Zn diffusion into decomposing InP: the depth limit from one exponential mode

1. Premises

I want the greatest junction depth that a Zn diffusion can leave in n-type InP when the phosphorus pressure is too low to keep the surface in place. I work it out with one basis function of adjustable width, then solve the full diffusion equation and compare the two. The crystal is a model system, defined by these premises.

(a) It fills a half-space, has a planar surface and is held at constant temperature from t = 0 on. At t = 0 it contains no Zn.

(b) Zn moves by Fick's law, with a diffusion coefficient D that is independent of concentration, depth and time.

(c) The source holds the Zn concentration just inside the surface at C₀, wherever that surface is.

(d) The surface recedes at a constant speed v > 0. The Zn and the donors in a removed layer leave with it, and the freed indium is taken away without covering the surface.

(e) The donors are immobile and uniform, with concentration C_B < C₀. Each Zn atom counts as one acceptor. By junction I mean the metallurgical junction, the plane where the Zn concentration C equals C_B.

To connect v with the phosphorus supply, I let phosphorus atoms leave the surface at a rate per area fixed by the temperature and return at a rate proportional to the phosphorus pressure p. The two rates are equal at the equilibrium pressure p_eq. Each atom lost removes one formula unit of InP, so the speed is proportional to the difference of the rates:

v = v₀ (1 − p/p_eq),  0 ≤ p < p_eq.  (1)

Here v₀ is the speed of recession with no phosphorus supplied.

2. The equation seen from the surface

Let z be the depth below the original surface, so that Fick's second law reads ∂C/∂t = D ∂²C/∂z². The surface lies at z = vt. The depth that remains in the sample at time t is x = z − vt, and I measure all depths in this way, from the present surface. The time derivative at fixed z equals the time derivative at fixed x minus v ∂C/∂x. Therefore

∂C/∂t = D ∂²C/∂x² + v ∂C/∂x,  x > 0,  (2)

with C(0, t) = C₀, C(x, 0) = 0 and C → 0 for x → ∞.

Equation (2) is a conservation law, ∂C/∂t = −∂J/∂x, with the flux

J = −D ∂C/∂x − vC,  (3)

counted positive into the crystal. The first term is diffusion. The second is the lattice carrying its Zn toward the surface, as seen by an observer who stays on that surface. The retained dose Q, the integral of C over x from 0 to ∞, changes by the flux at x = 0:

dQ/dt = −D (∂C/∂x at x = 0) − vC₀.  (4)

From D and v I form a length and a time,

L = D/v,  t₀ = D/v²,  (5)

and use the scaled quantities ξ = x/L, τ = t/t₀, c = C/C₀ and q = Q/(C₀L). The thickness removed by time t is vt = Lτ. Equations (2) and (4) become

∂c/∂τ = ∂²c/∂ξ² + ∂c/∂ξ,  (6)

dq/dτ = −(∂c/∂ξ at ξ = 0) − 1.  (7)

No parameter is left in them. The doping levels enter through the junction condition c = exp(−Λ), where

Λ = ln(C₀/C_B) > 0.

3. One basis function

I take a single decaying exponential and leave its width λ(t) free:

C₁ = C₀ exp(−x/λ),  or  c₁ = exp(−ξ/u) with u = λ/L.  (8)

The subscript 1 marks quantities of this one-mode model. The function has the right value at the surface, vanishes at great depth, and gives the empty initial crystal for λ → 0. Nothing about the size of λ has been put in. One unknown needs one equation, and I use the dose balance.

The dose of (8) is C₀λ, so its scaled dose is u. Its diffusion flux at the surface is DC₀/λ. Equation (4) gives

dλ/dt = D/λ − v,  or  du/dτ = (1 − u)/u,  u(0) = 0.  (9)

The mechanism of the depth limit can be read from (9). The Zn supplied by diffusion falls as 1/λ while the profile widens. The Zn lost with the decomposing crystal stays at vC₀ per area and time. The width grows for λ < D/v, shrinks for λ > D/v, and has a stable fixed point at

λ = D/v,  that is, u = 1.

To see how (8) stands to the full equation, I insert it into (6) and keep what is left over. With u′ = du/dτ, the three derivatives are ∂c₁/∂τ = ξu′c₁/u², ∂²c₁/∂ξ² = c₁/u² and ∂c₁/∂ξ = −c₁/u. The residual is

R = ∂c₁/∂τ − ∂²c₁/∂ξ² − ∂c₁/∂ξ = [ξu′ − (1 − u)] c₁/u².  (10)

The functions ξc₁ and c₁ are linearly independent. Hence R vanishes at all depths if and only if u′ = 0 and u = 1. This is the fixed point of (9), so there the one-mode model solves the diffusion equation exactly. At any other width it leaves a residual.

The integral of R over ξ is u′ − (1 − u)/u, so the dose balance is the requirement that the residual have zero integral. I can instead choose u′ to minimise the integral of R² at given u. Since ∂R/∂u′ is proportional to ξc₁, the condition is

∫₀^∞ R ξ c₁ dξ = [u u′ − (1 − u)]/4 = 0,

and this is (9) again. Conservation of Zn and least squares select the same motion of the width. Along that motion the residual is

R = (1 − u)(ξ/u − 1) c₁/u².  (11)

For u < 1 it is negative at ξ < u and positive at ξ > u. It enters (6) as a source term, so while the mode is growing it takes Zn from the shallow part of the profile and places an equal amount deeper in.

4. Closed-form solution of the mode

Equation (9) separates as dτ = u du/(1 − u). Integration from u = 0 gives

τ = −u − ln(1 − u).  (12)

The right side rises steadily from 0 to ∞ as u goes from 0 to 1. Each time therefore has one width, and the width stays below L at every finite time. To invert (12) I exponentiate it and write it as

(u − 1) exp(u − 1) = −exp(−1 − τ).

The Lambert function W is defined by W(y) exp(W(y)) = y. Because u − 1 lies between −1 and 0, I need its principal branch W₀:

u(τ) = 1 + W₀(−exp(−1 − τ)).  (13)

At short times (12) expands as τ = u²/2 + u³/3 + …, so u ≈ √(2τ), or λ ≈ √(2Dt). The speed v has dropped out, and the growth follows the square root of time. At long times u is near 1, and (12) gives 1 − u ≈ exp(−1 − τ).

The junction of the mode lies where exp(−x/λ) = C_B/C₀, at

x₁(t) = λΛ = LΛ u(τ).  (14)

It rises monotonically to

x_max = LΛ = (D/v) ln(C₀/C_B).  (15)

It reaches a fraction f of this depth when u = f, at the time

t₁(f) = t₀ [−f − ln(1 − f)].  (16)

5. The general statement

The mode has shown that C₀ exp(−vx/D) is a stationary solution. I still have to show that the solution of (2) from an empty crystal tends to it, and that its junction does not overshoot x_max on the way.

Let ĉ(ξ, s) be the Laplace transform of c with respect to τ, with s > 0. With the initial condition, (6) becomes sĉ = ∂²ĉ/∂ξ² + ∂ĉ/∂ξ, and ĉ = 1/s at the surface. A trial solution exp(−kξ) requires k² − k = s. One root is negative and gives a solution that grows with depth, so I keep the other:

ĉ = exp(−kξ)/s,  k = 1/2 + √(s + 1/4).  (17)

For ξ > 0 the product sĉ is the transform of ∂c/∂τ. I use the standard pair in which exp(−ξ√s) is the transform of ξ exp(−ξ²/(4τ))/(2√(πτ³)). The shift of s by 1/4 multiplies this by exp(−τ/4), and the term 1/2 in k multiplies it by exp(−ξ/2). The three exponents combine to a square:

∂c/∂τ = ξ exp(−(ξ + τ)²/(4τ))/(2√(πτ³)).  (18)

The time integral of (18) that starts from zero is

c = (1/2) erfc((ξ + τ)/(2√τ)) + (1/2) exp(−ξ) erfc((ξ − τ)/(2√τ)),  (19)

where erfc = 1 − erf is the complementary error function. Differentiating (19) returns (18), and erfc(y) + erfc(−y) = 2 gives c = 1 at the surface. The slope is

∂c/∂ξ = −exp(−(ξ + τ)²/(4τ))/√(πτ) − (1/2) exp(−ξ) erfc((ξ − τ)/(2√τ)).  (20)

The slope is negative at all depths, so c falls from 1 to 0 and there is a single junction, at a depth x_j(t). The rate (18) is positive at all depths below the surface, so the junction moves steadily deeper. For τ → ∞ at fixed ξ, the first erfc in (19) tends to 0 and the second to 2. The profile therefore rises from below to

C_∞(x) = C₀ exp(−vx/D).  (21)

At x = x_max the limit (21) equals C_B, so the concentration there is below C_B at every finite time and x_j < x_max. At any smaller depth the limit exceeds C_B, so the junction passes that depth in a finite time. Under premises (a) to (e), then, (15) is the least upper bound of the junction depth, approached as t → ∞. The one-mode model has the same limiting profile and the same limiting depth as the full equation, for every C₀/C_B > 1.

In the limit (21) the flux (3) vanishes at every x. Diffusion brings in vC₀ per area and time, decomposition removes the same amount, and the retained dose is Q_∞ = C₀L. Relative to the lattice the Zn has not stopped. The profile is the travelling wave C₀ exp(−v(z − vt)/D), and the junction at z = vt + x_max advances at the speed of the surface that follows it.

6. Comparison of the approach to the limit

I first compare the doses. Putting (20) at ξ = 0 into (7) gives

dq/dτ = exp(−τ/4)/√(πτ) − (1/2) erfc(√τ/2),

and its integral with q(0) = 0 is

q = 1 − (1 + τ/2) erfc(√τ/2) + √(τ/π) exp(−τ/4).  (22)

This tends to 1, as u does. At short times q ≈ 2√(τ/π), against u ≈ √(2τ), so the mode starts with a dose too large by the factor √(π/2) = 1.25.

For τ → 0 at fixed ξ/√τ, equation (19) reduces to erfc(ξ/(2√τ)), which is the solution for a surface at rest. The junction for a surface at rest lies at

x_s = 2η√(Dt),  with erfc(η) = C_B/C₀.  (23)

The early junction depths of the mode and of the full solution are thus in the ratio Λ/(√2 η).

To compare the whole transient at a given depth, I define a scaled settling time as the area between the normalised concentration and its final value:

T(ξ) = ∫₀^∞ [1 − c(ξ, τ) exp(ξ)] dτ.

By (17), the Laplace transform of the bracket is [1 − exp(−(k − 1)ξ)]/s. For small s the root is k = 1 + s + …, and the limit s → 0 gives

T(ξ) = ξ.  (24)

In ordinary units this time is t₀ξ = x/v. The settling time at depth x is the time the surface takes to recede by x. At the limiting junction it is x_max/v = Λt₀, and during that time the crystal loses a layer as thick as x_max.

For the mode, c₁ exp(ξ) = exp(−ξ(1 − u)/u). Changing the variable from τ to u by (9), I get

T₁(ξ) = ∫₀¹ [1 − exp(−ξ(1 − u)/u)] u/(1 − u) du.  (25)

Since 1 − exp(−y) < y for y > 0, the integrand is smaller than ξ, and so T₁(ξ) < ξ. The mode settles sooner than the full solution at every depth below the surface.

The settling times of the dose come out as simple numbers. For the full solution the integral of 1 − q over τ is the integral of exp(−ξ) T(ξ) over ξ, which by (24) is 1. For the mode, (1 − u) dτ = u du, and the integral is 1/2. The dose settles in t₀ in the full solution and in t₀/2 in the mode. I therefore take the limiting depth from either treatment and annealing times from (19).

7. Numbers

All material parameters here are assumed, and the results belong to the model crystal. I assume D = 2 × 10⁻¹² cm²/s, C₀ = 2 × 10¹⁸ cm⁻³, C_B = 2 × 10¹⁶ cm⁻³ and v₀ = 0.8 nm/s. As the condition of the anneal I set p/p_eq = 0.5. Then

v = 0.400 nm/s,
L = 0.500 µm,
t₀ = 1250 s,
Λ = 4.61,
η = 1.82,
x_max = 2.30 µm.

The limiting dose is Q_∞ = 1.00 × 10¹⁴ cm⁻². It is maintained by equal inward and outward fluxes of 8.00 × 10¹⁰ cm⁻² s⁻¹.

In the table, u comes from (13), q from (22), x₁ from (14) and x_s from (23). The depth x_j is the numerical root of c = C_B/C₀ with c from (19).

t (s) | removed vt (µm) | u | q | x₁ (µm) | x_j (µm) | x_s (µm)
120 | 0.05 | 0.377 | 0.304 | 0.87 | 0.52 | 0.56
600 | 0.24 | 0.689 | 0.573 | 1.59 | 1.05 | 1.26
1800 | 0.72 | 0.904 | 0.791 | 2.08 | 1.58 | 2.19
3600 | 1.44 | 0.979 | 0.905 | 2.25 | 1.92 | 3.09
7200 | 2.88 | 0.999 | 0.973 | 2.30 | 2.17 | 4.37
14400 | 5.76 | 1.000 | 0.997 | 2.30 | 2.28 | 6.18

In every row the mode is ahead of the full solution in both dose and depth. The ratio x₁/x_j starts at 1.79 for t → 0 and has fallen to 1.008 in the last row. Doubling the time between the last two rows deepens the junction by 5.1 %, whereas under a surface at rest it would deepen by 41 %.

If I read the last x_j with the formula (23) for a surface at rest, I get an apparent diffusion coefficient x_j²/(4η²t) = 2.73 × 10⁻¹³ cm²/s, which is 0.14 times the D that I put in. Because x_j is bounded, this apparent coefficient falls as 1/t at long times, although D is constant.

The junction depth is plotted against time on logarithmic axes for the full solution, the mode and a surface at rest, with D = 2 × 10⁻¹² cm²/s, C₀/C_B = 100 and, for the first two, v = 0.400 nm/s. The full solution x_j first follows the square-root law of x_s, then bends away and levels off at x_max = 2.30 µm on the scale of the settling time Λt₀ = 5756 s. The mode x₁ starts too deep by the factor 1.79 and approaches the same limit sooner.

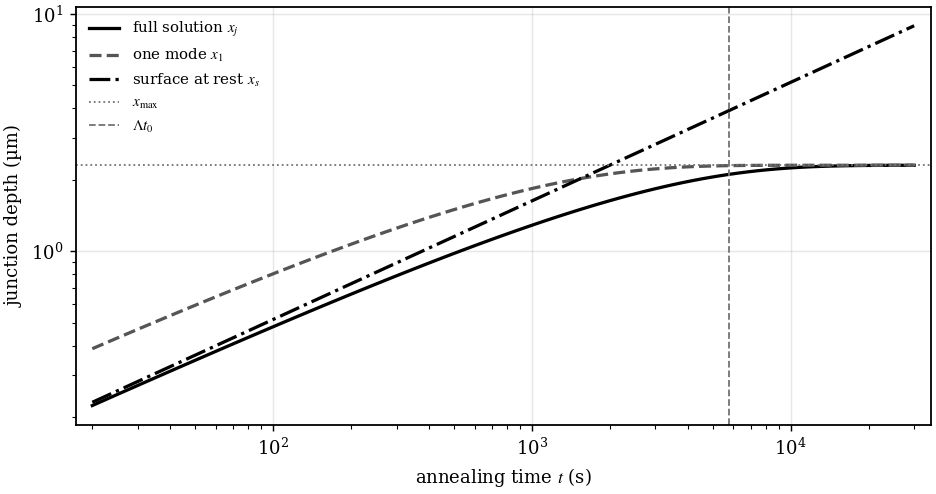

To reach the fraction f = 0.9 of x_max, the mode needs 1753 s by (16). The full solution needs 5228 s, during which 2.09 µm of crystal is removed. The settling time at x_max is 1806 s for the mode by (25) and 5756 s for the full solution by (24).

8. The phosphorus pressure needed for a given depth

The source strength enters (15) through a logarithm. A tenfold increase of C₀ adds L ln 10 = 1.15 µm to the limit in my example. The speed enters as 1/v, so halving the phosphorus deficit 1 − p/p_eq doubles the limit. With (1),

x_max = DΛ/[v₀ (1 − p/p_eq)],  (26)

where I hold D and C₀ fixed as p is varied. A target depth X is reached in finite time if and only if X < x_max, that is, if

p/p_eq > 1 − DΛ/(v₀X).  (27)

For X below DΛ/v₀ = 1.15 µm the right side is negative, and the target is reached even with no phosphorus supplied. For a target of X = 3 µm, condition (27) demands p/p_eq > 0.616. Where the condition is met, I find the annealing time by solving c = C_B/C₀ for τ in (19) at ξ = X/L, with L and t₀ recalculated for each pressure.

p/p_eq | v (nm/s) | x_max (µm) | time to reach X (s) | removed by then (µm)
0 | 0.80 | 1.15 | not reached | –
0.50 | 0.40 | 2.30 | not reached | –
0.75 | 0.20 | 4.61 | 6166 | 1.23
0.90 | 0.08 | 11.5 | 4069 | 0.326

A surface at rest would need X²/(4η²D) = 3391 s by (23). In the last two rows the recession lengthens the anneal beyond this time and costs the thickness listed. In the first two rows the junction stays shallower than X however long the anneal lasts, while the removed thickness vt grows without bound.